## Helium-ion strike on a silicon diode: why is the current larger than $eD_a\,\nabla n$?

A helium ion crosses the lightly doped p region of a small silicon diode, travelling from the n⁺ layer to the p⁺ layer. I want the current at one instant after the strike, while the electron-hole plasma is still much denser than the doping. Two estimates disagree, although both use the same density profile.

**Geometry and conditions**

- The p region extends from $x=0$ (n⁺ side) to $x=L$ (p⁺ side), with $L$ = 10 µm and cross-section $S$ = 1 µm².
- The acceptor density is $N_A$ = 10¹⁴ cm⁻³, fully ionised, and the temperature is $T$ = 300 K.
- The n⁺ boundary passes electrons and blocks holes. The p⁺ boundary passes holes and blocks electrons.
- The side walls are insulating. Recombination is left out, in the bulk and at the walls.

**Assumed model parameters**

- The mobilities are constant: $\mu_n$ = 1350 cm² V⁻¹ s⁻¹ and $\mu_p$ = 450 cm² V⁻¹ s⁻¹.
- The ion deposits 150 keV per µm along its path, and one pair is created per 3.6 eV deposited.

**Profile at the chosen instant**

The plasma has spread evenly over the cross-section, and its density is

$$n(x)=n_0+n_1\frac{x}{L}-n_2\frac{x^2}{L^2},$$

with $n_0$ = 4 × 10¹⁶ cm⁻³, $n_1$ = 2 × 10¹⁶ cm⁻³ and $n_2$ = 4 × 10¹⁶ cm⁻³.

**My two estimates**

1. The ambipolar diffusion current at the n⁺ face, $eD_a\,n'(0)\,S$, is 5.59 × 10⁻⁷ A.
2. The ambipolar equation $\partial n/\partial t=D_a n''$ makes the density fall throughout the layer. The pairs lost per second, times $e$, give 2.24 × 10⁻⁶ A.

Which one is the collected current, and which formula gives it directly from the slope at the n⁺ face? How much charge has been collected up to this instant?

---

## Answer

The second estimate is the collected current. At a face that passes electrons and blocks holes, the current density is

$$J=2eD_n\,n'(0)=\left(1+\frac{\mu_n}{\mu_p}\right)eD_a\,n'(0).$$

For your mobilities the factor in brackets is 4, which is the ratio of your two estimates. The expression $eD_a n'$ is the electron current in a plasma that carries no net current, and your diode does carry one.

### 1. The two carrier currents

Take $e>0$, and count current densities and the field $E$ as positive along $+x$, from n⁺ to p⁺. In a dense neutral plasma $p= n$ to leading order in $N_A/n$, so

$$J_n=e\mu_n nE+eD_n n',\qquad J_p=e\mu_p nE-eD_p n'.$$

For nondegenerate carriers the Einstein relation $eD=\mu k_BT$ holds for each kind. Divide each current by its mobility:

$$\frac{J_n}{\mu_n}=enE+k_BT\,n',\qquad \frac{J_p}{\mu_p}=enE-k_BT\,n'.$$

Subtraction removes the field:

$$\frac{J_n}{\mu_n}-\frac{J_p}{\mu_p}=2k_BT\,n'.$$

This relation holds at every point of the plasma. The boundaries and the total current decide how the right-hand side is shared between the carriers.

### 2. The face that blocks holes

At $x=0$ the hole current vanishes. The relation then gives

$$J_n(0)=2\mu_nk_BT\,n'(0)=2eD_n\,n'(0).$$

The factor 2 has a direct meaning. Holes tend to diffuse towards the n⁺ face, down their density gradient. Since they cannot leave there, a field must hold them back:

$$E(0)=\frac{k_BT}{e}\,\frac{n'(0)}{n(0)}.$$

The same field pushes electrons towards the n⁺ face. Their drift current is $e\mu_n nE=eD_n n'$, equal to their diffusion current, and the two add.

### 3. Comparison with ambipolar diffusion

Let $J=J_n+J_p$ be the total current density. Putting $J_p=J-J_n$ into the relation of section 1 gives

$$J_n=\frac{\mu_n}{\mu_n+\mu_p}\,J+eD_a n',\qquad D_a=\frac{2D_nD_p}{D_n+D_p}.$$

Here $eD_an'$ is the whole electron current if $J=0$. At the n⁺ face, however, $J_n=J$. Solving for $J$ yields

$$J=\left(1+\frac{\mu_n}{\mu_p}\right)eD_a\,n'(0)=\left(1+\frac{D_n}{D_p}\right)eD_a\,n'(0).$$

Inserting $D_a$ turns this back into $2eD_n n'(0)$, so the two forms agree. With equal mobilities the enhancement would be 2.

### 4. Numbers at the n⁺ face

The thermal voltage $k_BT/e$ is 0.02585 V. Multiplied by the mobilities, it gives

- $D_n$ = 1350 cm² V⁻¹ s⁻¹ × 0.02585 V = 34.9 cm² s⁻¹,
- $D_p$ = 450 cm² V⁻¹ s⁻¹ × 0.02585 V = 11.6 cm² s⁻¹,
- $D_a$ = 17.5 cm² s⁻¹.

The slope at the face is $n'(0)=n_1/L$ = 2.00 × 10¹⁹ cm⁻⁴. Hence

$J$ = 2 × 1.602 × 10⁻¹⁹ C × 34.9 cm² s⁻¹ × 2.00 × 10¹⁹ cm⁻⁴ = 224 A cm⁻².

Multiplication by $S$ = 1.00 × 10⁻⁸ cm² gives the collected current

**$I$ = 2.24 × 10⁻⁶ A.**

The ambipolar expression alone gives 55.9 A cm⁻², or 5.59 × 10⁻⁷ A. The field that holds back the holes is $E(0)$ = 12.9 V cm⁻¹.

### 5. Why the pair count gives the same current

Neutrality keeps $p-n$ constant in time. Subtracting the continuity equations of electrons and holes therefore gives $\partial J/\partial x=0$: the total current density is the same at every $x$. With the expression for $J_n$ from section 3, electron continuity becomes

$$\frac{\partial n}{\partial t}=\frac1e\frac{\partial J_n}{\partial x}=D_a n''.$$

So the ambipolar equation remains correct when current flows, because the part of $J_n$ proportional to $J$ has no divergence. For your profile $n''=-2n_2/L^2$, and the density falls everywhere at the rate

$2D_an_2/L^2$ = 1.40 × 10²⁴ cm⁻³ s⁻¹.

Multiplying by $eSL$ gives 2.24 × 10⁻⁶ A, in agreement with section 4. This must be so: electrons do not recombine and cannot pass the p⁺ face, so every electron that disappears from the layer has crossed the n⁺ face.

The first estimate misses the slope at the other end. Integrating the ambipolar equation over the layer gives

$$-\frac{d}{dt}\int_0^L n\,dx=D_a\,n'(0)-D_a\,n'(L).$$

Your slope at $x=L$ is negative, so both terms are positive. Times $eS$, they are

| Term | Current |
|---|---|
| n⁺ end, $eSD_a\,n'(0)$ | 5.59 × 10⁻⁷ A |
| p⁺ end, $-eSD_a\,n'(L)$ | 1.68 × 10⁻⁶ A |
| Sum | 2.24 × 10⁻⁶ A |

The second row is no separate current in the external circuit. It accounts for pairs whose density falls because holes leave at the p⁺ end, while the matching electrons drift through the plasma and leave at the n⁺ end.

The electron current density falls linearly from the full $J$ at the n⁺ face to zero at the p⁺ face. It is plotted across the layer with the hole current density, their sum and the ambipolar term $eD_an'$, for your density profile with $\mu_n$ = 1350 cm² V⁻¹ s⁻¹, $\mu_p$ = 450 cm² V⁻¹ s⁻¹ and $T$ = 300 K. The ambipolar term lies below $J_n$ by the same amount everywhere, $\mu_nJ/(\mu_n+\mu_p)$ = 168 A cm⁻², which is the part of the electron current that has no divergence.

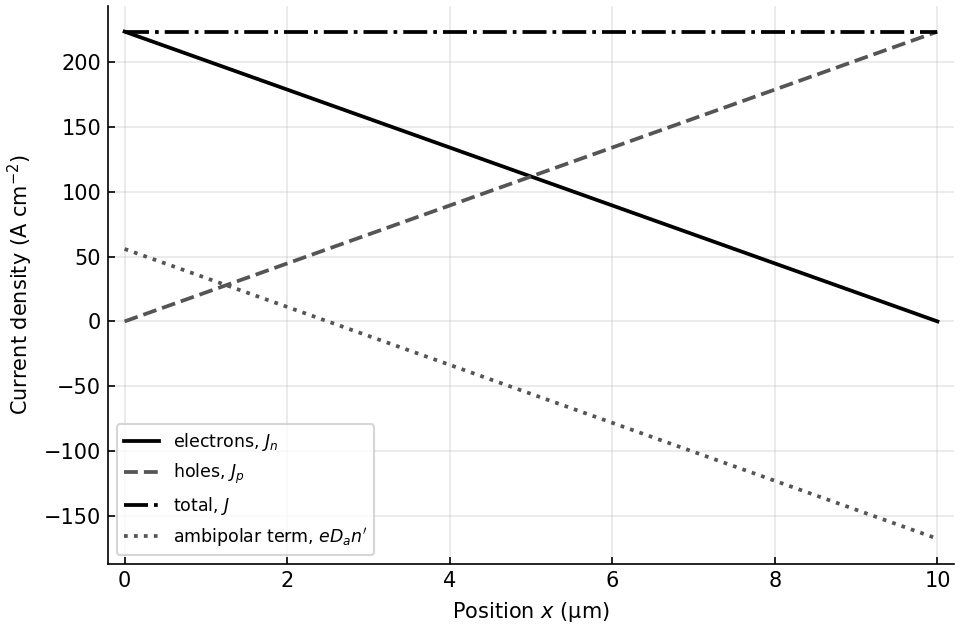

The profile also passes a consistency test. At $x=L$ the electron current vanishes, and the relation of section 1 gives

$$J=-2eD_p\,n'(L).$$

With $n'(L)=(n_1-2n_2)/L$ = −6.00 × 10¹⁹ cm⁻⁴, this is 224 A cm⁻², the same current density as at the n⁺ face. Because $D_p$ is smaller than $D_n$, the slope at the p⁺ end has to be steeper, by the factor $\mu_n/\mu_p$.

### 6. Charge collected up to this instant

The ion created

$N_{\rm gen}$ = (150 keV µm⁻¹ × 10 µm) / 3.6 eV = 4.17 × 10⁵ pairs.

The mean density of the present profile is

$$\bar n=\frac1L\int_0^L n\,dx=n_0+\frac{n_1}{2}-\frac{n_2}{3},$$

which equals 3.67 × 10¹⁶ cm⁻³. The layer therefore still holds $\bar nSL$ = 3.67 × 10⁵ pairs. The difference is the number of electrons that have crossed the n⁺ face, and their charge is

**$Q=e\,(N_{\rm gen}-\bar nSL)$ = 8.01 × 10⁻¹⁵ C.**

This is 12 % of the charge $eN_{\rm gen}$ released by the ion. The thermal carriers present before the strike are left out of this count.

### 7. Two checks on the premises

**Doping.** The calculation set $p=n$. Neutrality with ionised acceptors requires $p=n+N_A$. Since $N_A$ is uniform, $p'=n'$, and zero hole current at the n⁺ face gives $eE=k_BT\,n'/(n+N_A)$. The electron current becomes

$$J_n(0)=eD_n\,n'(0)\left[1+\frac{n_0}{n_0+N_A}\right].$$

For your densities the bracket is 1.9975, in place of 2. It tends to 2 for $n_0\gg N_A$ and to 1 for $n_0\ll N_A$, so the doubling belongs to the dense plasma.

**Neutrality.** The field varies with $x$, which requires some space charge. Adding the two currents of section 1 gives $J=e(\mu_n+\mu_p)nE+e(D_n-D_p)n'$. Differentiating at constant $J$ leads to

$$E'=-\frac{D_n-D_p}{\mu_n+\mu_p}\,\frac{n''}{n}-E\,\frac{n'}{n}.$$

Poisson's equation then gives the departure from neutrality,

$$p-n-N_A=\frac{\varepsilon_r\varepsilon_0}{e}\,E'.$$

With the static dielectric constant of silicon, $\varepsilon_r$ = 11.7 (300 K, compiled value, Ioffe Institute), the departure at the n⁺ face is 1.25 × 10¹¹ cm⁻³. That is less than a hundredth of $N_A$, and $N_A$ is in turn less than a hundredth of $n_0$. Neutrality therefore holds at the face where the current was evaluated.

The collected current of this model diode is thus 2.24 × 10⁻⁶ A, obtained from the slope at the n⁺ face with $2eD_n$ and confirmed by the loss of pairs in the whole layer.